LOGARITHMIC AGEING FROM A FLAT DISTRIBUTION OF ACTIVATION BARRIERS

Result

A resonator holds defects that relax once each over thermal barriers. With barriers spread evenly in energy, its fractional frequency shift is

y(t) ≃ q g kT [ln(νt) + γ],  γ = 0.5772 (Euler's constant),

for νt ≫ 1 and k_m t ≪ 1, where k_m is the relaxation rate at the highest barrier.

1. Model and conventions

Device: a model polysilicon beam, clamped at both ends and held at 85 °C from t = 0. Its restoring force is taken to come from tension alone.

Frequency: f = (1/2L)√(σ/ρ), with length L, density ρ and tensile stress σ. L and ρ are held fixed.

Shift: y(t) = f(t)/f(0) − 1. To first order in the stress change, y = Δσ/(2σ₀), with σ₀ the stress at t = 0.

Defects:
- Each starts unrelaxed at t = 0, relaxes once and does not return.
- Each relaxation changes the stress by s, so it changes y by q = s/(2σ₀). A loss of tension has s < 0, hence q < 0.
- g is the number of defects in the beam per unit barrier energy. It is constant for 0 < E < E_m and zero elsewhere.
- A defect with barrier E relaxes at the rate k(E) = ν exp(−E/kT). Here kT is Boltzmann's constant times temperature; k(E) is a rate.
- q and ν do not depend on E.

The probability that a defect has relaxed by time t is 1 − exp[−k(E)t]. Shifts add, so the mean shift is

y(t) = q g ∫₀^{E_m} {1 − exp[−νt exp(−E/kT)]} dE.  (A)

Below, y denotes this mean. Write x = νt, p_m = exp(−E_m/kT), k_m = νp_m and x_m = k_m t.

2. First derivation: integrate over the barriers

Step 1. Change variable.
Put u = νt exp(−E/kT). Then dE = −kT du/u. The limit E = 0 becomes u = x, and E = E_m becomes u = x_m. Reversing the limits absorbs the minus sign:

y = q g kT ∫_{x_m}^{x} (1 − e^{−u})/u du = q g kT [J(x) − J(x_m)],

J(x) = ∫₀^x (1 − e^{−u})/u du.

The integrand of J tends to 1 as u → 0, so J is finite.

Step 2. Integrate J by parts.
Take ln u as the integral of 1/u. At the lower limit (1 − e^{−u}) ln u behaves as u ln u and vanishes. Hence

J(x) = (1 − e^{−x}) ln x − ∫₀^x e^{−u} ln u du.

Step 3. Extract the constant.
Differentiating Γ(a) = ∫₀^∞ u^{a−1} e^{−u} du at a = 1 gives

∫₀^∞ e^{−u} ln u du = Γ′(1) = −γ.

Split the integral in step 2 as ∫₀^x = ∫₀^∞ − ∫_x^∞:

J(x) = (1 − e^{−x}) ln x + γ + ∫_x^∞ e^{−u} ln u du.

Step 4. Reduce the tail.
A second integration by parts gives

∫_x^∞ e^{−u} ln u du = e^{−x} ln x + E₁(x),  E₁(x) = ∫_x^∞ e^{−u}/u du.

The terms e^{−x} ln x cancel:

J(x) = ln x + γ + E₁(x).

Step 5. Assemble.

y(t) = q g kT [ln(νt) + γ + E₁(νt) − J(k_m t)].  (B)

This is equal to (A) for every t > 0.

Step 6. Bound the last two terms.
In E₁ the factor 1/u is below 1/x for u > x, so 0 < E₁(x) < e^{−x}/x.
In J(x_m) the inequality 1 − e^{−u} < u gives 0 < J(x_m) < x_m.

The first term vanishes as νt grows; the second vanishes as k_m t → 0. What remains is

y(t) ≃ q g kT [ln(νt) + γ].

The approach to the logarithm, with no upper barrier limit:

νt = 1: J = 0.79660; ln(νt) + γ = 0.57722; difference = 0.219
νt = 3: J = 1.6889; ln(νt) + γ = 1.6758; difference = 0.0130
νt = 10: J = 2.8798; ln(νt) + γ = 2.8798; difference = 4.16 × 10⁻⁶

3. Second derivation: count attempts

This route starts again from the relaxation rate. It replaces the exponential integral by a harmonic sum.

Step 1. Represent the rate by attempts.
Let a defect make attempts as a Poisson process of rate ν. Each attempt succeeds independently with probability p = exp(−E/kT). The number N of attempts up to time t has mean M = νt. The defect is still unrelaxed if all N have failed:

⟨(1 − p)^N⟩ = Σₙ e^{−M} Mⁿ(1 − p)ⁿ/n! = e^{−Mp}.

This is the survival probability at rate νp = k(E), as required. Counting continues after a success, so N does not depend on p.

Step 2. Sum over barriers at fixed N = n.
Extend the flat distribution to E → ∞ for now. From dE = −kT dp/p,

∫₀^∞ [1 − (1 − p)ⁿ] dE = kT ∫₀¹ [1 − (1 − p)ⁿ]/p dp.

With r = 1 − p the integrand is (1 − rⁿ)/(1 − r) = 1 + r + … + r^{n−1}. Term-by-term integration gives

∫₀¹ [1 − (1 − p)ⁿ]/p dp = 1 + 1/2 + … + 1/n = Hₙ,  H₀ = 0.

All terms are non-negative, so the average over N and the integral over E may be exchanged. The extended distribution therefore gives

y_∞(t) = q g kT ⟨H_N⟩.

Step 3. Separate the logarithm.
Define hₙ = Hₙ − ln(n + 1). Then

⟨H_N⟩ = ln M + ⟨h_N⟩ + ⟨ln[(N + 1)/M]⟩.

Step 4. Find the limit of ⟨h_N⟩.
h₀ = 0, and h_{n+1} − hₙ = 1/(n + 1) − ln[1 + 1/(n + 1)] > 0. So hₙ rises from zero, and its limit is γ by Euler's definition.
For any fixed K, γ ≥ ⟨h_N⟩ ≥ h_K · Prob(N ≥ K). As M → ∞ this probability tends to 1. Letting K grow afterwards gives ⟨h_N⟩ → γ.

Step 5. Show that the last average vanishes.
Upper bound: the logarithm is concave, so Jensen's inequality gives

⟨ln[(N + 1)/M]⟩ ≤ ln[(M + 1)/M] = ln(1 + 1/M).

Lower bound: ln z ≥ 1 − 1/z for z > 0. With z = (N + 1)/M,

⟨M/(N + 1)⟩ = Σₙ e^{−M} M^{n+1}/(n + 1)! = 1 − e^{−M},

so ⟨ln[(N + 1)/M]⟩ ≥ e^{−M}.

Both bounds tend to zero as M → ∞. Hence ⟨H_N⟩ − ln M → γ.

Step 6. Restore the highest barrier.
The extension added the barriers above E_m, that is 0 < p < p_m. Since 1 − (1 − p)ⁿ ≤ np, their contribution to y_∞/(q g kT) is at most

∫₀^{p_m} ⟨N⟩ dp = M p_m = k_m t.

It vanishes as k_m t → 0. Therefore, for νt ≫ 1 and k_m t ≪ 1,

y(t) ≃ q g kT [ln(νt) + γ].

4. Reading the result

Define E*(t) = kT[ln(νt) + γ]. Then y = q g E*: the shift equals that of a sharp front with every barrier below E* relaxed and every barrier above it intact. In the smooth distribution the relaxed fraction at E = E* is 1 − exp(−e^{−γ}) = 0.430.

Between two times inside the window, ν and γ cancel:

y(t₂) − y(t₁) ≃ q g kT ln(t₂/t₁).

Each factor of ten in time adds q g kT ln 10. The mean drift inside the window thus gives the product qg at known T, but neither q nor g separately.

5. Numbers for the model beam

Assumed parameters:
σ₀ = 100 MPa
s = -2 × 10⁻⁴ Pa per defect
g = 10⁶ per eV
ν = 10¹³ s⁻¹
E_m = 2 eV

The numbers that follow belong to this model.

kT = 30.9 meV
q = s/(2σ₀) = −1.00 × 10⁻¹²
shift per decade of time = −7.11 × 10⁻⁸

At t₁ = 10⁴ s: E* = 1.23 eV and y = −1.23 × 10⁻⁶.
At t₂ = 10⁷ s: E* = 1.44 eV and y = −1.44 × 10⁻⁶.

The drift from t₁ to t₂ is −2.13 × 10⁻⁷. The stress change up to t₂ is 2σ₀y = −288 Pa.

Window check: νt₁ = 1.00 × 10¹⁷, and k_m t₂ = 7.19 × 10⁻⁹. By the bounds of section 2, both corrections to the bracket are below one millionth at t₁ and t₂.

How far does the logarithmic window of the model beam extend on either side of t₁ and t₂? The full result (B) and the logarithm alone are plotted as y/(q g kT) against νt, at 85 °C and with E_m = 2 eV. They separate at the early end, where the logarithm turns negative while the full result stays positive, and again around k_m t = 1, where the full result levels off at E_m/kT = 64.8 and the logarithm keeps rising.

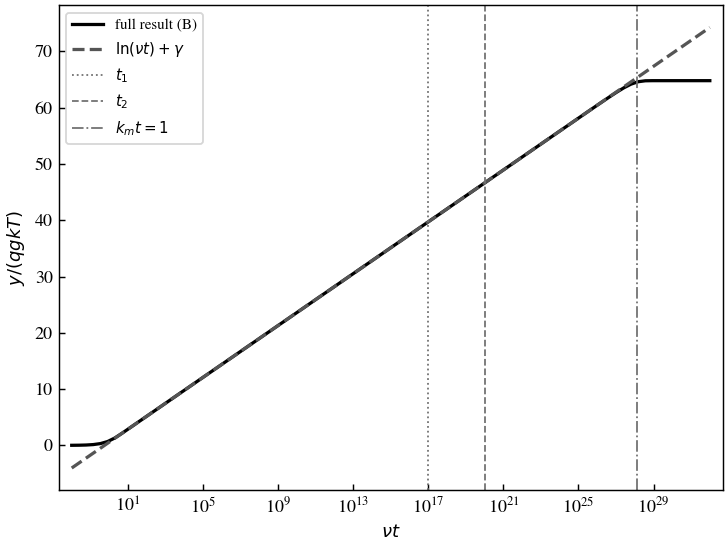

To repeat the drift from t₁ to t₂ once more, the beam must age until t₃ with t₃/t₂ = t₂/t₁. This gives t₃ = t₂²/t₁ = 1.00 × 10¹⁰ s, where k_m t₃ = 7.19 × 10⁻⁶ is still small.

6. What each route assumes

Both routes:
- constant temperature from t = 0, with all defects unrelaxed at that moment;
- single, irreversible relaxations at the rate ν exp(−E/kT);
- constant g from zero barrier up to E_m, with q and ν independent of E;
- additive shifts, with y read as a mean;
- νt ≫ 1 and k_m t ≪ 1 for the final logarithm.

First route:
- the exponential relaxation law is inserted directly;
- γ enters through Γ′(1) = −γ;
- the calculation keeps both correction terms, so (B) holds outside the logarithmic window too.

Second route:
- the same relaxation law is represented by Poisson attempts with independent outcomes. This is a mathematical representation of the rate; the mean shift requires no physical record of failed attempts;
- γ enters as the limit of Hₙ − ln(n + 1);
- Jensen's inequality and ln z ≥ 1 − 1/z control the spread of N. The argument proves the limit without evaluating an exponential integral.